Dear colleague,

The slope of an orbital energy along a distortion follows from the orbital at one geometry and from the rates at which the Hamiltonian and overlap matrices change there. I derive this for you from the secular equations, turn it into a rule about bonding overlap, with the condition under which the rule holds, and apply it to the twisting of ethylene.

\paragraph{Premises and conventions.}
Let one coordinate $\lambda$ describe the distortion, with $\lambda=0$ at the geometry you are interested in, which need not be an equilibrium geometry. Write each molecular orbital as a linear combination of $N$ real, normalised atomic orbitals,
\begin{equation}
\psi_i=\sum_{m=1}^{N}c_{mi}\,\chi_m .
\end{equation}
The indices $m,n$ label atomic orbitals, the indices $i,j,k$ label molecular orbitals, and $\mathbf c_i$ is the column of the coefficients $c_{mi}$. Each $\chi_m$ travels with its atom. The overlap matrix $S_{mn}=\langle\chi_m|\chi_n\rangle$ therefore depends on $\lambda$, as does the matrix $H_{mn}$ of the effective one-electron Hamiltonian. I make three premises.

\begin{enumerate}
\item $H$ and $S$ are real symmetric matrices, prescribed as continuously differentiable functions of $\lambda$ and independent of the coefficients.
\item The $\chi_m$ are linearly independent, so that $S$ is positive definite.
\item The level $e_i$ whose slope we want is nondegenerate at $\lambda=0$.
\end{enumerate}

Making the quotient $\mathbf c^{T}H\mathbf c/\mathbf c^{T}S\mathbf c$ stationary gives the secular equations. By the second premise $S^{-1/2}HS^{-1/2}$ exists and is real symmetric, so the spectral theorem supplies $N$ real levels and $N$ independent columns with
\begin{equation}\label{eq:secular}
(H-e_jS)\,\mathbf c_j=0,\qquad \mathbf c_j^{T}S\,\mathbf c_k=\delta_{jk}.
\end{equation}
From here on a superscript $(1)$ means the derivative with respect to $\lambda$ at $\lambda=0$, and in the general formulas a symbol without superscript or argument means the value at $\lambda=0$.

Before differentiating the level and its coefficients, we must know that they have derivatives. The conditions $(H-eS)\mathbf c=0$ and $(\mathbf c^{T}S\mathbf c-1)/2=0$ are $N+1$ equations for the $N+1$ unknowns $\mathbf c$ and $e$. Their Jacobian at $(\mathbf c_i,e_i)$ sends an increment $(\mathbf v,\eta)$ to zero when
\begin{equation}
(H-e_iS)\,\mathbf v-\eta\,S\mathbf c_i=0,\qquad \mathbf c_i^{T}S\,\mathbf v=0 .
\end{equation}
Multiply the first equation from the left by $\mathbf c_i^{T}$. Since the matrices are symmetric, $\mathbf c_i^{T}(H-e_iS)=0$, and we find $\eta=0$. Then $\mathbf v$ solves the secular equations at the energy $e_i$, so by the third premise it is a multiple of $\mathbf c_i$, and the second equation makes that multiple zero. The Jacobian is thus invertible, and the implicit function theorem gives continuously differentiable functions $e_i(\lambda)$ and $\mathbf c_i(\lambda)$ near $\lambda=0$.

\paragraph{The slope and the change of the orbital.}
Transform the derivatives of the two matrices to the basis of the undistorted molecular orbitals:
\begin{equation}\label{eq:tilde}
\tilde H_{ji}=\mathbf c_j^{T}H^{(1)}\mathbf c_i,\qquad
\tilde S_{ji}=\mathbf c_j^{T}S^{(1)}\mathbf c_i .
\end{equation}
The coefficients in these definitions keep their values at $\lambda=0$. The whole change of the matrix elements, including the part due to the motion of the atomic orbitals, is contained in $H^{(1)}$ and $S^{(1)}$. Both $\tilde H$ and $\tilde S$ are symmetric.

The secular equations hold at every $\lambda$, so their derivative vanishes. The product rule gives
\begin{equation}\label{eq:first}
\left(H^{(1)}-e_iS^{(1)}-e_i^{(1)}S\right)\mathbf c_i+(H-e_iS)\,\mathbf c_i^{(1)}=0 .
\end{equation}
The undistorted columns form a basis, so we may expand the derivative of the coefficients in them:
\begin{equation}\label{eq:expand}
\mathbf c_i^{(1)}=\sum_{k}t_{ki}\,\mathbf c_k,\qquad t_{ki}=\mathbf c_k^{T}S\,\mathbf c_i^{(1)} .
\end{equation}
By \eqref{eq:secular}, $(H-e_iS)\mathbf c_k=(e_k-e_i)S\mathbf c_k$. Insert the expansion into \eqref{eq:first}, multiply from the left by $\mathbf c_j^{T}$ and use the orthonormality in \eqref{eq:secular}. One term of the sum survives:
\begin{equation}\label{eq:project}
\tilde H_{ji}-e_i\tilde S_{ji}-e_i^{(1)}\delta_{ji}+(e_j-e_i)\,t_{ji}=0 .
\end{equation}
For $j=i$ the last term drops out, and we have the slope,
\begin{equation}\label{eq:slope}
e_i^{(1)}=\tilde H_{ii}-e_i\tilde S_{ii}.
\end{equation}
You need neither the other orbitals nor the change of the coefficients to evaluate it. For $j\ne i$ the third premise lets us divide by $e_i-e_j$, which gives the mixing coefficients,
\begin{equation}\label{eq:mix}
t_{ji}=\frac{\tilde H_{ji}-e_i\tilde S_{ji}}{e_i-e_j}\qquad(j\ne i).
\end{equation}
Equation \eqref{eq:project} leaves the self-coefficient $t_{ii}$ open, because its factor vanishes. The normalisation fixes it. Differentiating $\mathbf c_i^{T}S\mathbf c_i=1$ gives $2\,\mathbf c_i^{T}S\mathbf c_i^{(1)}+\tilde S_{ii}=0$, and by \eqref{eq:expand} this is
\begin{equation}\label{eq:self}
t_{ii}=-\tfrac12\tilde S_{ii}.
\end{equation}
The coefficients of the distorted orbital, which multiply the displaced atomic orbitals, are therefore
\begin{equation}
\mathbf c_i(\lambda)=\left(1-\tfrac12\lambda\tilde S_{ii}\right)\mathbf c_i
+\lambda\sum_{j\ne i}t_{ji}\,\mathbf c_j+o(\lambda),
\end{equation}
where $o(\lambda)/\lambda$ tends to zero with $\lambda$. With frozen coefficients the squared norm of the orbital would become $1+\lambda\tilde S_{ii}$ to first order, and the self-coefficient removes this change.

Two consequences let you check the overlap terms. First, for two nondegenerate levels, adding \eqref{eq:mix} to its counterpart with $i$ and $j$ exchanged cancels $\tilde H_{ji}$ and leaves $t_{ji}+t_{ij}=-\tilde S_{ji}$. This is the derivative of $\mathbf c_j^{T}S\mathbf c_i=0$, so the orbitals stay orthogonal. Second, adding a constant $C$ to the Hamiltonian operator replaces $H$ by $H+CS$ and $e_i$ by $e_i+C$, with the same coefficients. Both $\tilde H_{ii}$ and $e_i\tilde S_{ii}$ then gain $C\tilde S_{ii}$. Their difference, the slope, is independent of the zero of energy, whereas $\tilde H_{ii}$ by itself depends on it whenever $\tilde S_{ii}\ne0$.

\paragraph{The overlap rule.}
I now add a fourth premise, the Wolfsberg--Helmholz form of the Hamiltonian. The diagonal elements $H_{mm}=\alpha_m$ are independent of $\lambda$, and the others are
\begin{equation}\label{eq:wh}
H_{mn}=K\bar\alpha_{mn}S_{mn},\qquad
\bar\alpha_{mn}=\tfrac12(\alpha_m+\alpha_n)\qquad(m\ne n),
\end{equation}
with a constant $K>1$. Shifting all $\alpha_m$ by $C$ would change $H_{mn}$ by $KCS_{mn}$ instead of $CS_{mn}$, so the zero of energy is part of this premise. I put it at the energy of an electron at rest far from the molecule and take all $\alpha_m$ negative. With $A$ the diagonal matrix of the $\alpha_m$, and with $S_{mm}=1$, the diagonal and off-diagonal elements combine into
\begin{equation}\label{eq:whmatrix}
H=\tfrac12K\,(AS+SA)+(1-K)\,A .
\end{equation}

The diagonal elements of $H$ and $S$ are constant, so those of $H^{(1)}$ and $S^{(1)}$ vanish. Off the diagonal, $H^{(1)}_{mn}=K\bar\alpha_{mn}S^{(1)}_{mn}$. Each pair of atomic orbitals occurs twice in the double sums \eqref{eq:tilde}, once as $mn$ and once as $nm$. Counting each pair once, we have
\begin{equation}\label{eq:pairs}
\tilde S_{ii}=\sum_{m<n}2c_{mi}c_{ni}S^{(1)}_{mn},\qquad
\tilde H_{ii}=\sum_{m<n}2c_{mi}c_{ni}K\bar\alpha_{mn}S^{(1)}_{mn}.
\end{equation}
Substitution into \eqref{eq:slope} gives the slope as a sum over pairs:
\begin{equation}\label{eq:rule}
e_i^{(1)}=\sum_{m<n}2c_{mi}c_{ni}\left(K\bar\alpha_{mn}-e_i\right)S^{(1)}_{mn}.
\end{equation}

To read its sign, call a pair bonding in $\psi_i$ when its Mulliken overlap population per electron, $2c_{mi}c_{ni}S_{mn}$, is positive, and antibonding when it is negative. For the level in question define
\begin{equation}\label{eq:wd}
w_{mn}=2c_{mi}c_{ni}S^{(1)}_{mn},\qquad D_{mn}=e_i-K\bar\alpha_{mn},
\end{equation}
so that \eqref{eq:rule} and \eqref{eq:self} become
\begin{equation}\label{eq:short}
e_i^{(1)}=-\sum_{m<n}D_{mn}w_{mn},\qquad t_{ii}=-\tfrac12\sum_{m<n}w_{mn}.
\end{equation}
Here $w_{mn}$ is the rate of change of the overlap population at frozen coefficients. I say that the bonding overlap of a pair grows when $w_{mn}>0$, which covers both a bonding contact that strengthens and an antibonding contact that weakens. Your choice of orbital phases does not affect $w_{mn}$, since reversing the sign of $\chi_m$ reverses $c_{mi}$ and $S^{(1)}_{mn}$ together.

The overlap rule follows from \eqref{eq:short}: \emph{a pair whose bonding overlap grows lowers the level, and a pair whose bonding overlap shrinks raises it, provided that}
\begin{equation}\label{eq:proviso}
K\bar\alpha_{mn}<e_i .
\end{equation}
If this condition holds for every pair whose overlap changes, and the nonzero $w_{mn}$ share one sign, the slope has the opposite sign. If they differ in sign, the sum weighted with the $D_{mn}$ decides.

\paragraph{When the condition holds.}
Suppose first that all atomic orbitals have the same energy $\alpha$. Then \eqref{eq:whmatrix} reads $H=\alpha[KS+(1-K)\mathbf 1]$, and every eigenvector of $S$, with eigenvalue $\mu>0$, solves the secular equations with
\begin{equation}\label{eq:equal}
e=K\alpha+\frac{(1-K)\,\alpha}{\mu}.
\end{equation}
The last term is positive because $K>1$ and $\alpha<0$. In this case \eqref{eq:proviso} holds for every level, bonding or antibonding.

With unequal energies the condition can be violated. Take two orbitals with $S_{12}>0$, with $1<K<2$, and with
\begin{equation}
\frac{|\alpha_1|}{|\alpha_2|}>\frac{K}{2-K},
\end{equation}
which rearranges to $\alpha_1<K\bar\alpha_{12}$. By the variational principle the lower level satisfies $e\le\alpha_1$. Equality is excluded, because the secular determinant at $e=\alpha_1$ equals $-(K\bar\alpha_{12}-\alpha_1)^2S_{12}^2$, which is not zero. Hence $e<\alpha_1<K\bar\alpha_{12}$ and $D_{12}<0$. In the first secular equation,
\begin{equation}
(\alpha_1-e)\,c_1+(K\bar\alpha_{12}-e)\,S_{12}\,c_2=0,
\end{equation}
both brackets are positive, so the two coefficients have opposite signs. An increase of $S_{12}$ then has $w_{12}<0$, and \eqref{eq:short} gives a negative slope. This level falls while it becomes more antibonding, so you have to check \eqref{eq:proviso} before using the rule.

\paragraph{A model of twisted ethylene.}
Put the C--C bond along $z$ and turn two rigid CH$_2$ groups, $a$ and $b$, about this axis by $-\theta/2$ and $+\theta/2$, at fixed C--C distance. The axis bisects both HCH angles, and $\theta=0$ is the planar molecule. I measure $\theta$ in radians and take $\lambda$ as its increment from the angle considered. Each group has a unit vector $\mathbf u$ in its plane and a unit normal $\mathbf n$, both perpendicular to $z$, with $x$ and $y$ components
\begin{equation}
\begin{aligned}
\mathbf u_a&=\left(\cos\tfrac\theta2,\,-\sin\tfrac\theta2\right),&
\mathbf n_a&=\left(\sin\tfrac\theta2,\,\cos\tfrac\theta2\right),\\
\mathbf u_b&=\left(\cos\tfrac\theta2,\,\sin\tfrac\theta2\right),&
\mathbf n_b&=\left(-\sin\tfrac\theta2,\,\cos\tfrac\theta2\right).
\end{aligned}
\end{equation}

The basis consists of the carbon $2s$ and $2p$ orbitals and the hydrogen $1s$ orbitals. A rotation by $\pi$ about $z$ maps the molecule onto itself at every $\theta$, so neither $S$ nor $H$ connects functions that are even under it with functions that are odd. Each group has three odd functions, and these are the ones I keep: the carbon orbital $p$ along $\mathbf n$, the carbon orbital $q$ along $\mathbf u$, and the hydrogen combination $h=(1s_1-1s_2)/\sqrt2$, with atom 1 on the side to which $\mathbf u$ points. Both $p$ and $q$ have the energy $\alpha_C$. As a premise of the model I set all overlaps between hydrogen atoms to zero. Then $h$ is normalised, has the hydrogen energy $\alpha_H$, and obeys \eqref{eq:wh} like an atomic orbital. I write $\bar\alpha=(\alpha_C+\alpha_H)/2$.

A $p$ orbital transforms as a vector. Two such orbitals perpendicular to the C--C axis, one on each carbon, therefore overlap by a constant $s$ times the scalar product of their directions. The overlap of either kind of carbon orbital with an $h$ is proportional to the scalar product of its direction with the $\mathbf u$ of that $h$; call the constant $\sigma$ within a group and $\tau$ between groups. The nonzero overlaps between different functions are
\begin{equation}\label{eq:overlaps}
\begin{aligned}
\langle p_a|p_b\rangle&=\langle q_a|q_b\rangle=s\cos\theta,&
\langle p_a|q_b\rangle&=-\langle q_a|p_b\rangle=s\sin\theta,\\
\langle q_a|h_b\rangle&=\langle h_a|q_b\rangle=\tau\cos\theta,&
\langle p_a|h_b\rangle&=-\langle h_a|p_b\rangle=\tau\sin\theta,\\
\langle q_a|h_a\rangle&=\langle q_b|h_b\rangle=\sigma .
\end{aligned}
\end{equation}

You can check the rule in closed form by keeping just $p_a$ and $p_b$, with $0<s<1$. Let $\epsilon=+1$ denote the $\pi$ orbital and $\epsilon=-1$ the $\pi^*$ orbital. The normalised solutions and their energies are
\begin{equation}\label{eq:two}
\psi_\epsilon=\frac{p_a+\epsilon\,p_b}{\sqrt{2(1+\epsilon s\cos\theta)}},\qquad
e_\epsilon=\alpha_C\,\frac{1+\epsilon Ks\cos\theta}{1+\epsilon s\cos\theta}.
\end{equation}
There is a single pair, for which \eqref{eq:wd} gives
\begin{equation}
w=-\frac{\epsilon s\sin\theta}{1+\epsilon s\cos\theta},\qquad
D=\frac{(K-1)\,|\alpha_C|}{1+\epsilon s\cos\theta}.
\end{equation}
The rule then predicts
\begin{equation}\label{eq:twoslope}
\frac{de_\epsilon}{d\theta}=-Dw=\epsilon\,\frac{(K-1)\,|\alpha_C|\,s\sin\theta}{(1+\epsilon s\cos\theta)^2},
\end{equation}
and the quotient rule applied to the energy in \eqref{eq:two} gives the same expression. Likewise the logarithmic derivative of the normalising factor in \eqref{eq:two} is $-w/2$, as \eqref{eq:short} requires. For $0<\theta<\pi/2$ the $\pi$ level rises as it loses bonding overlap. The $\pi^*$ level falls, and does so faster because its denominator is smaller.

Now restore all six functions and form the combinations
\begin{equation}\label{eq:combos}
\frac{p_a+\epsilon\,p_b}{\sqrt2},\qquad
\frac{q_a-\epsilon\,q_b}{\sqrt2},\qquad
\frac{h_a-\epsilon\,h_b}{\sqrt2}.
\end{equation}
By \eqref{eq:overlaps}, combinations of opposite $\epsilon$ have zero overlap, and those of equal $\epsilon$ have, in this order, the overlap matrix
\begin{equation}\label{eq:block}
S_\epsilon=\begin{pmatrix}
1+\epsilon s\cos\theta&-\epsilon s\sin\theta&-\epsilon\tau\sin\theta\\
-\epsilon s\sin\theta&1-\epsilon s\cos\theta&\sigma-\epsilon\tau\cos\theta\\
-\epsilon\tau\sin\theta&\sigma-\epsilon\tau\cos\theta&1
\end{pmatrix}.
\end{equation}
The transformation to \eqref{eq:combos} is orthogonal and combines functions of equal $\alpha$. It therefore preserves the form \eqref{eq:whmatrix}, which gives the block $H_\epsilon$ from $S_\epsilon$ and $A=\mathrm{diag}(\alpha_C,\alpha_C,\alpha_H)$.

Let $\mathbf x=(x_1,x_2,x_3)^T$ solve $(H_\epsilon-eS_\epsilon)\mathbf x=0$ with $\mathbf x^TS_\epsilon\mathbf x=1$. The coefficients of $p_a,q_a,h_a$ are then $x_1,x_2,x_3$, and those of $p_b,q_b,h_b$ are $\epsilon x_1,-\epsilon x_2,-\epsilon x_3$, all divided by $\sqrt2$. Differentiate \eqref{eq:overlaps}, insert these coefficients in \eqref{eq:wd}, and add the pairs that are equivalent by symmetry:
\begin{equation}\label{eq:contacts}
\begin{aligned}
w_{pp}&=-\epsilon\,x_1^2\,s\sin\theta,&
w_{qq}&=\epsilon\,x_2^2\,s\sin\theta,\\
w_{pq}&=-2\epsilon\,x_1x_2\,s\cos\theta,&
w_{ph}&=-2\epsilon\,x_1x_3\,\tau\cos\theta,\\
w_{qh}&=2\epsilon\,x_2x_3\,\tau\sin\theta .
\end{aligned}
\end{equation}
The overlap $\sigma$ is constant and contributes no term. With $D_{CC}=e-K\alpha_C$ and $D_{CH}=e-K\bar\alpha$, the slope is
\begin{equation}\label{eq:sixslope}
\frac{de}{d\theta}=-D_{CC}\,(w_{pp}+w_{qq}+w_{pq})-D_{CH}\,(w_{ph}+w_{qh}).
\end{equation}
At $\theta=0$ the first combination in \eqref{eq:combos} decouples from the other two. The $\pi$ and $\pi^*$ orbitals then have $x_2=x_3=0$, all five terms vanish, and both levels start with zero slope. I therefore evaluate the slopes at a finite twist.

\paragraph{Numerical illustration.}
Take $\theta=\pi/6$ and the assumed parameters $\alpha_C=-11$~eV, $\alpha_H=-13$~eV, $K=1.75$, $s=0.25$, $\sigma=0.6$ and $\tau=0.07$. All the numbers that follow belong to this model. The smallest eigenvalue of the overlap matrix is $0.335$, so the second premise is met, and the six levels are distinct, so the third is met too. The lowest level, at $-15.85$~eV, lies above both $K\alpha_C=-19.25$~eV and $K\bar\alpha=-21.00$~eV. Condition \eqref{eq:proviso} thus holds for every level and every changing pair.

The middle root of each block, with its coefficients, is
\begin{equation}
\begin{aligned}
\epsilon=+1:&\quad e=-12.390\ \mathrm{eV},&
\mathbf x^T&=(0.896,\ 0.034,\ 0.186),\\
\epsilon=-1:&\quad e=-8.696\ \mathrm{eV},&
\mathbf x^T&=(1.112,\ 0.052,\ -0.210).
\end{aligned}
\end{equation}
The Mulliken shares of the $p$ orbitals, $x_1(S_\epsilon\mathbf x)_1$, are $0.967$ and $0.968$, which identifies these levels as $\pi$ and $\pi^*$. The weights are $D_{CC}=6.86$~eV and $D_{CH}=8.61$~eV for $\pi$, and $D_{CC}=10.55$~eV and $D_{CH}=12.30$~eV for $\pi^*$. Equations \eqref{eq:contacts} and \eqref{eq:sixslope} give the following terms, with $w$ in rad$^{-1}$ and $-Dw$ in eV/rad.

\begin{center}
\begin{tabular}{lrrrr}
\hline
pair & $w$ for $\pi$ & $-Dw$ for $\pi$ & $w$ for $\pi^*$ & $-Dw$ for $\pi^*$\\
\hline
$pp$ & $-0.1004$ & $0.689$ & $0.1546$ & $-1.631$\\
$qq$ & $0.0001$ & $-0.001$ & $-0.0003$ & $0.004$\\
$pq$ & $-0.0131$ & $0.090$ & $0.0252$ & $-0.266$\\
$ph$ & $-0.0202$ & $0.174$ & $-0.0283$ & $0.348$\\
$qh$ & $0.0004$ & $-0.004$ & $0.0008$ & $-0.009$\\
\hline
sum & $-0.1331$ & $0.948$ & $0.1519$ & $-1.555$\\
\hline
\end{tabular}
\end{center}

In both levels the $pp$ pair gives the largest term. In $\pi$ the $pq$ and $ph$ pairs also lose bonding overlap and add to the rise. In $\pi^*$ the $pq$ pairs gain bonding overlap and add to the fall, but the $ph$ pairs lose it and outweigh them. The two-orbital formula \eqref{eq:twoslope} gives $0.697$ and $-1.680$~eV/rad, so including $q$ and $h$ makes the rise of $\pi$ steeper and the fall of $\pi^*$ gentler.

In the form \eqref{eq:slope}, the slope of $\pi$ is made up of $\tilde H_{ii}=2.597$~eV/rad and the opposing term $-e_i\tilde S_{ii}=-1.649$~eV/rad. The self-coefficients from \eqref{eq:short} are $0.0666$~rad$^{-1}$ for $\pi$ and $-0.0759$~rad$^{-1}$ for $\pi^*$: the orbital that loses bonding overlap is scaled up, and the one that gains it is scaled down.

For a check that uses no perturbation formula, solve the full six-orbital secular equations at $\theta\pm\delta$ with $\delta=0.001$~rad and take central differences. The slopes come out as $0.948$~eV/rad for $\pi$ and $-1.555$~eV/rad for $\pi^*$, in agreement with the table. The central difference of the normalised $\pi$ coefficients, projected as in \eqref{eq:expand}, gives $t_{ii}=0.0666$~rad$^{-1}$, in agreement with \eqref{eq:self}. At this twist the gap between the two orbital energies of the model is $3.69$~eV, and it narrows at a rate of $43.7$~meV per degree of further twist.

The $\pi$ and $\pi^*$ levels start flat, approach each other as the molecule twists, and meet at $\theta=\pi/2$, where the third premise fails. The figure shows them as the middle roots of the two blocks, with the assumed parameters above held fixed, beside the two-orbital energies \eqref{eq:two}. The straight lines have the slopes that \eqref{eq:sixslope} gives at $\theta=\pi/6$, $0.948$ and $-1.555$~eV/rad, and you can see that they are tangent to the six-orbital curves there.

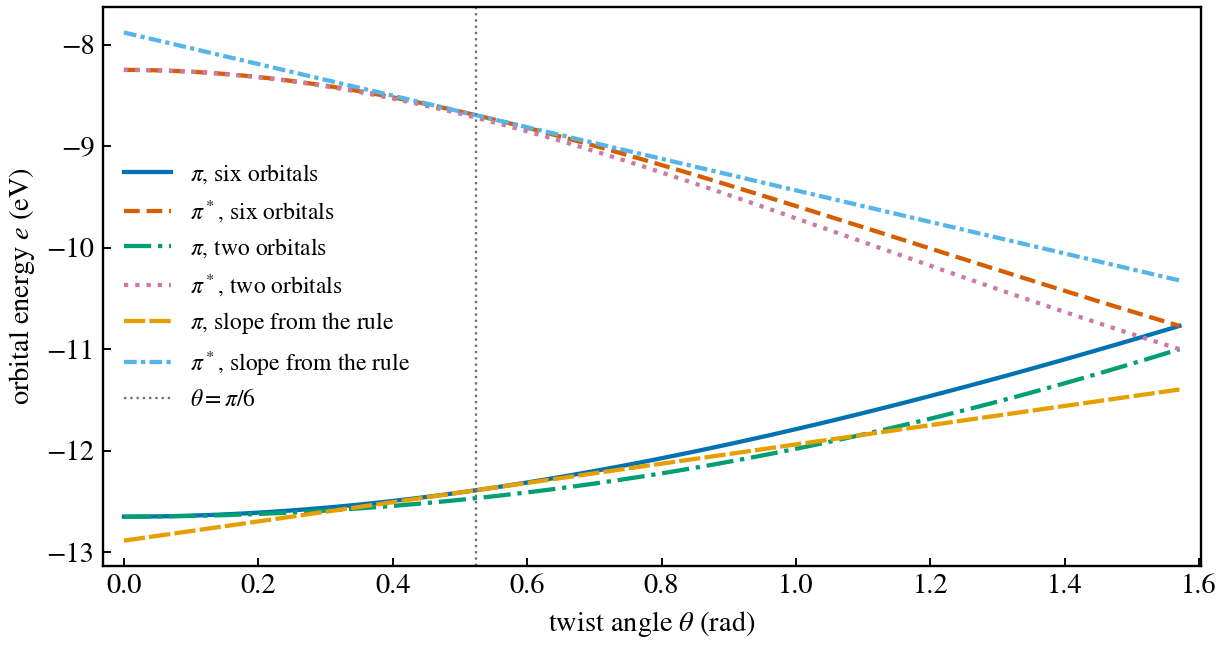

With best regards